Local power recovery on a thin die and its pixel noise

1. Quantities, conventions and result

A die of thickness t and uniform, isotropic thermal conductivity k fills the layer 0 < z < t. Heat is produced in a device layer at the face z = 0 and enters the silicon there with the areal density q(x,y), counted positive when it heats the die. The face z = t gives heat to a coolant with heat transfer coefficient h. The symbol T denotes temperature minus coolant temperature, and the infrared map shows T on the cooled face. The fields are steady. The operator ∇² acts on x and y alone, and K = k t is the sheet conductance of the die.

If T is uniform through the thickness, the power density follows from the map by

q = h T − k t ∇²T. (1)

On square pixels of pitch p, let T₀ be the reading of one pixel and T₁ to T₄ those of its four edge neighbours. The five-point form of (1) is

q̂ = h T₀ + (K/p²)(4T₀ − T₁ − T₂ − T₃ − T₄). (2)

If each reading carries independent noise of zero mean and standard deviation σ, the standard deviation of q̂ is

σ_q = (K σ/p²) √(20 + 8β + β²), with β = h p²/K. (3)

For h p² ≪ k t this becomes

σ_q ≈ √20 k t σ/p². (4)

Two derivations follow. The first works in real space, with a heat balance over the thickness and a sum of squared weights. The second solves the conduction problem for lateral waves and obtains the noise from its spectrum.

2. First derivation: balance over the thickness

The recovery equation

There are no sources inside the silicon, so its temperature obeys

∇²T + ∂²T/∂z² = 0.

The two faces supply the conditions

−k ∂T/∂z = q at z = 0,
−k ∂T/∂z = h T at z = t.

Multiply the conduction equation by k and integrate it from z = 0 to z = t. With the thickness average T̄(x,y) = (1/t) ∫ T dz, the lateral part gives k t ∇²T̄. The vertical part gives the difference of k ∂T/∂z between the faces:

k ∂T/∂z at t − k ∂T/∂z at 0 = −h T_s + q,

where T_s is the temperature of the cooled face. The sum of both parts vanishes, hence

q = h T_s − k t ∇²T̄. (5)

No assumption about thinness has entered (5). It contains two temperatures, of which the map shows T_s. Uniformity through the die means that T̄ may be replaced by T_s in the lateral term. Writing T for both turns (5) into (1).

The replacement concerns the temperature and not the vertical heat flux. That flux changes from q at one face to h T at the other, and the difference is the net heat exchanged sideways. The face conditions have already accounted for it before T̄ and T_s are identified.

The five-point form

Let T have continuous fourth derivatives. Taylor's theorem about a pixel centre gives

T(x+p,y) + T(x−p,y) − 2T(x,y) = p² ∂²T/∂x² + (p⁴/12) ∂⁴T/∂x⁴,

with the fourth derivative taken at some point between x − p and x + p. The odd orders cancel. The same holds along y. Adding the two lines and dividing by p² yields

(T₁ + T₂ + T₃ + T₄ − 4T₀)/p² = ∇²T + (p²/12)(∂⁴T/∂x⁴ + ∂⁴T/∂y⁴),

where each fourth derivative is taken at its own intermediate point. Dropping the term in p² and inserting the left side into (1) gives (2).

Equation (2) is also the heat balance of a square column under one pixel. The column receives q̂p², gives h p² T₀ to the coolant, and passes heat to each neighbour through a side of area p t over the distance p. The conductance to one neighbour is k p t/p = K, so the lateral loss is K(4T₀ − T₁ − T₂ − T₃ − T₄). Division by p² returns (2).

The noise

Let the reading of pixel i be its true value plus nᵢ, with ⟨nᵢ⟩ = 0, ⟨nᵢ²⟩ = σ² and ⟨nᵢnⱼ⟩ = 0 for i ≠ j. Equation (2) is linear, so the noise shifts q̂ by

e = (K/p²)[(4 + β) n₀ − n₁ − n₂ − n₃ − n₄].

The mean of e is zero. In its square the cross terms average to zero, and each squared weight multiplies σ²:

⟨e²⟩ = (K σ/p²)² [(4 + β)² + 4] = (K σ/p²)² (20 + 8β + β²).

Its square root is (3). The number 20 is made of 16 from the central pixel and 4 from the neighbours.

The ratio of (3) to (4) is √(1 + 2β/5 + β²/20). For β > 0 it exceeds 1. It is smaller than 1 + β/4, because (1 + β/4)² = 1 + β/2 + β²/16 exceeds the expression under the root. The relative difference between (3) and (4) is therefore less than β/4, which gives the condition h p² ≪ k t a quantitative meaning.

3. Second derivation: lateral waves

The recovery equation

Let the power pattern be a sum of finitely many lateral waves exp(iκ·r), where r = (x,y) and κ is a real wave vector of length κ. The problem is linear, so each wave can be treated alone. For a power amplitude Q write

T(r,z) = A(z) exp(iκ·r).

The conduction equation becomes A″ = κ²A. Let S = A(t) be the amplitude on the cooled face. The face condition there fixes the slope, A′(t) = −hS/k. Value and slope at one point determine the solution of a second-order equation:

A(z) = S [cosh κ(t−z) + (h/(kκ)) sinh κ(t−z)].

The condition at the heated face, Q = −k A′(0), now gives

Q = S [h cosh κt + k κ sinh κt]. (6)

For κ = 0 the limit of A(z) is S[1 + h(t−z)/k], and Q = hS, in agreement with (6).

A thin die of given sheet conductance is described by the limit t → 0 at fixed K = k t. In this limit cosh κt → 1, while

k κ sinh κt = K κ² (sinh κt)/(κt) → K κ².

The ratio of the temperatures at the two faces is

A(0)/A(t) = cosh κt + (h t/k)(sinh κt)/(κt).

It tends to 1, because h t/k = h t²/K tends to zero. The limit is thus the case of a temperature uniform through the die, and (6) becomes

Q = (h + K κ²) S. (7)

For the wave exp(iκ·r), multiplication by κ² is the same as the action of −∇². Summing (7) over the waves gives q = h T − K ∇²T, which is (1).

Equation (6) also bounds the effect of finite thickness. For x > 0 one has 1 < (sinh x)/x < cosh x. The bracket in (6) therefore lies between h + Kκ² and (h + Kκ²) cosh κt. When T is read on the cooled face, the relative excess of the true amplitude over that from (7) is at most cosh κt − 1.

The five-point form

On the pixel grid a wave changes by the phase θ = κₓp from one column to the next, and by φ = κ_y p from one row to the next. The four neighbours of a pixel contribute exp(iθ) + exp(−iθ) + exp(iφ) + exp(−iφ) times its value. Equation (2) therefore multiplies the wave by

Λ(θ,φ) = (K/p²)[β + 4 − 2 cos θ − 2 cos φ]. (8)

For p → 0 at fixed κ, (2 − 2 cos κₓp)/p² tends to κₓ², and likewise for y. Hence Λ → h + Kκ², the factor in (7). This identifies (2) as the pixel form of the recovery equation.

The noise

Take N × N pixels with N ≥ 3, and continue the array periodically. Each pixel then has four distinct neighbours and the same five weights as an interior pixel of the map, so the variance of its estimate is the one sought. Let n(m,l) be the noise in column m and row l. Its discrete Fourier amplitudes are

ñ(a,b) = (1/N) Σ n(m,l) exp[−i(mθ_a + lφ_b)],

with θ_a = 2πa/N, φ_b = 2πb/N, and a and b running from 0 to N − 1. Independent noise of equal variance gives

⟨ñ(a,b) ñ*(a′,b′)⟩ = σ² for equal index pairs, and 0 otherwise.

The noise spectrum is flat. Recovery multiplies each amplitude by Λ, so the error of the power density is

e(m,l) = (1/N) Σ Λ(θ_a,φ_b) ñ(a,b) exp[i(mθ_a + lφ_b)].

Its variance is the mean of Λ² over all waves, times σ²:

⟨e²⟩ = (σ²/N²) Σ Λ(θ_a,φ_b)².

For N ≥ 3 the mean of cos θ_a is 0 and the mean of cos²θ_a is 1/2, because both cos θ_a and cos 2θ_a sum to zero. The same holds for φ_b, and the mean of cos θ_a cos φ_b is 0. The square of the bracket in (8) thus has the mean

(β + 4)² + 4·(1/2) + 4·(1/2) = 20 + 8β + β².

This is (3) again, and β → 0 gives (4). The factor Λ rises from h for the uniform wave to (K/p²)(β + 8) at θ = φ = π, where the sign alternates from pixel to pixel. Recovery thus amplifies the short waves of the noise most strongly.

4. What each route assumes

Both routes assume steady conduction, constant k and t, a linear loss h T with uniform h, and heat entering at the face z = 0. Both treat a reading as the temperature at the pixel centre on the cooled face, and both take h, K and p as known without error.

The first route obtains (5) without a thin-die assumption and then sets T̄ = T_s in the lateral term. It is local: it needs neither a periodic map nor a statement about distant parts of the die. Its five-point form requires four continuous lateral derivatives and a small fourth-derivative term. Its noise calculation requires zero mean, equal variances and vanishing correlations among the five readings.

The second route assumes a power pattern made of finitely many waves on a laterally unbounded die. It replaces T̄ = T_s by the limit t → 0 at fixed K, for each fixed κ. Its five-point form requires a small phase step κp. Its noise calculation assumes a periodic array and a flat noise spectrum, which follows from equal variances and vanishing correlations over the whole array.

Neither noise calculation uses the conduction equation. Equation (3) is a property of the estimator (2), and it holds for any true temperature field. Thinness and smoothness decide instead whether the mean of q̂ equals the true q.

5. Numbers for a silicon die

Take t = 50 µm and p = 100 µm. The conductivity of silicon is k = 130 W/(m K) (compiled value, Ioffe Institute; temperature not stated). The model uses an assumed heat transfer coefficient h = 10000 W/(m² K) and an assumed pixel noise σ = 0.02 K. Then

K/p² = 6.50 × 10⁵ W/(m² K),
β = 0.0154,
h t/k = 0.00385.

Equation (4) gives σ_q = 5.81 W/cm², and (3) gives 5.83 W/cm². The two agree within one percent.

Suppose that a pixel reads 12.0 K above the coolant and its neighbours read 11.6, 11.5, 11.7 and 11.4 K. The loss to the coolant is hT₀ = 12 W/cm². The lateral term is 117 W/cm², and the recovered power density is

q̂ = 129 W/cm², with standard deviation 5.83 W/cm².

The lateral term is the larger one, although the neighbours differ from the centre by less than one kelvin each. A map of hT alone would miss most of the power density of this pixel.

The weights in (2) add up to h. A common offset δ of all readings therefore changes q̂ by hδ, while independent noise enters with the larger factor √(20 + 8β + β²) K/p².

The power recovered for one pixel is p²q̂. By (4) its noise is √20 k t σ = 5.81 × 10⁻⁴ W, and the pitch has cancelled. At equal σ, smaller pixels leave the noise of the pixel power unchanged in the limit β → 0 and raise the noise of the power density as 1/p².

6. Systematic loss at short wavelengths

Let the power vary as a wave along x with wavelength λ, so that κ = 2π/λ. Dividing the recovery factor (8) by the bracket in (6) gives the recovered fraction of the amplitude:

f = [h + (K/p²)(2 − 2 cos κp)] / [h cosh κt + k κ sinh κt]. (9)

Since 2 − 2 cos κp < κ²p² for κp > 0, the numerator is less than h + Kκ². The denominator is greater than h + Kκ². Hence f < 1, and finite pixels and finite thickness both lower the recovered amplitude. For the model die:

λ = 2 mm: κt = 0.157, f = 0.988
λ = 1 mm: κt = 0.314, f = 0.952
λ = 0.4 mm: κt = 0.785, f = 0.733

The noise formula (3) is the same in all three cases. A small σ_q therefore does not by itself establish that the recovered amplitude is right.

Which costs more of the amplitude, the finite pixels or the finite thickness? The plot shows f against λ for t = 50 µm, p = 100 µm, k = 130 W/(m K) and h = 10000 W/(m² K), together with the two factors whose product it is: the numerator of (9) divided by h + Kκ² for the pixels, and h + Kκ² divided by the denominator for the thickness. The pixel factor is the lower of the two over the whole range shown, so the pixels cost more, and both factors fall steeply towards the shortest wavelength, λ = 2p.

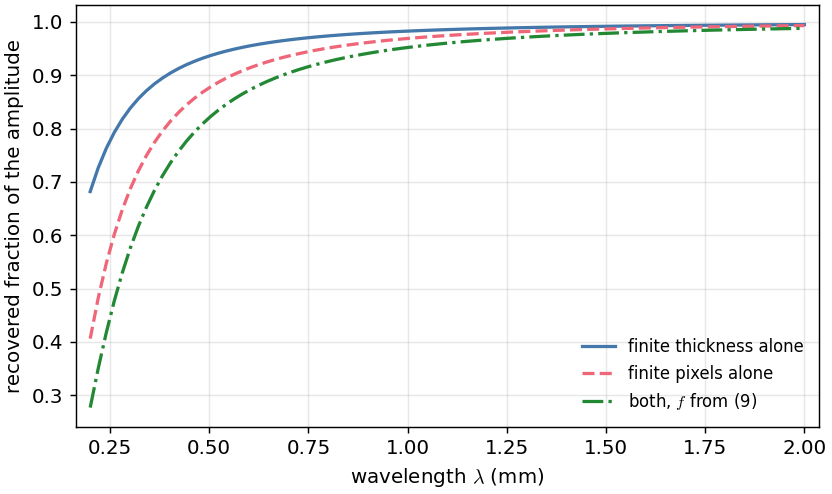

7. The mean over a hot spot

Errors of neighbouring estimates are correlated, because the estimates share readings. For two edge neighbours the shared readings are the two central ones. Each enters one estimate with weight 4 + β and the other with weight −1, in units of K/p². The covariance is therefore

−2(4 + β)(K σ/p²)².

It is negative: noise in either shared reading shifts the two estimates in opposite directions.

For a hot spot of n × n pixels with n ≥ 2, add the estimates. Lateral exchange between two pixels of the block appears twice with opposite signs and cancels. What remains is the loss to the coolant and the exchange across the 4n pixel edges on the boundary. In units of K/p², the weights of the readings in the sum are:

β for (n − 2)² inner pixels,
1 + β for 4(n − 2) side pixels,
2 + β for 4 corner pixels,
−1 for 4n pixels just outside.

The sum of their squares is

(n−2)²β² + 4(n−2)(1+β)² + 4(2+β)² + 4n = 8n + 8 + 8nβ + n²β².

Division of the summed estimate by n² gives the mean power density of the block, with standard deviation

σ_block = (K σ/p²) √(8n + 8 + 8nβ + n²β²)/n². (10)

For n = 3 the model die has σ_block = 0.822 W/cm². Independent errors of size σ_q would give σ_q/3 = 1.94 W/cm². In the limit β → 0, (10) falls as n^(−3/2) for large n, whereas independent errors would fall as 1/n. The faster decrease comes from the cancelled exchange inside the block, which leaves the boundary readings to carry the noise.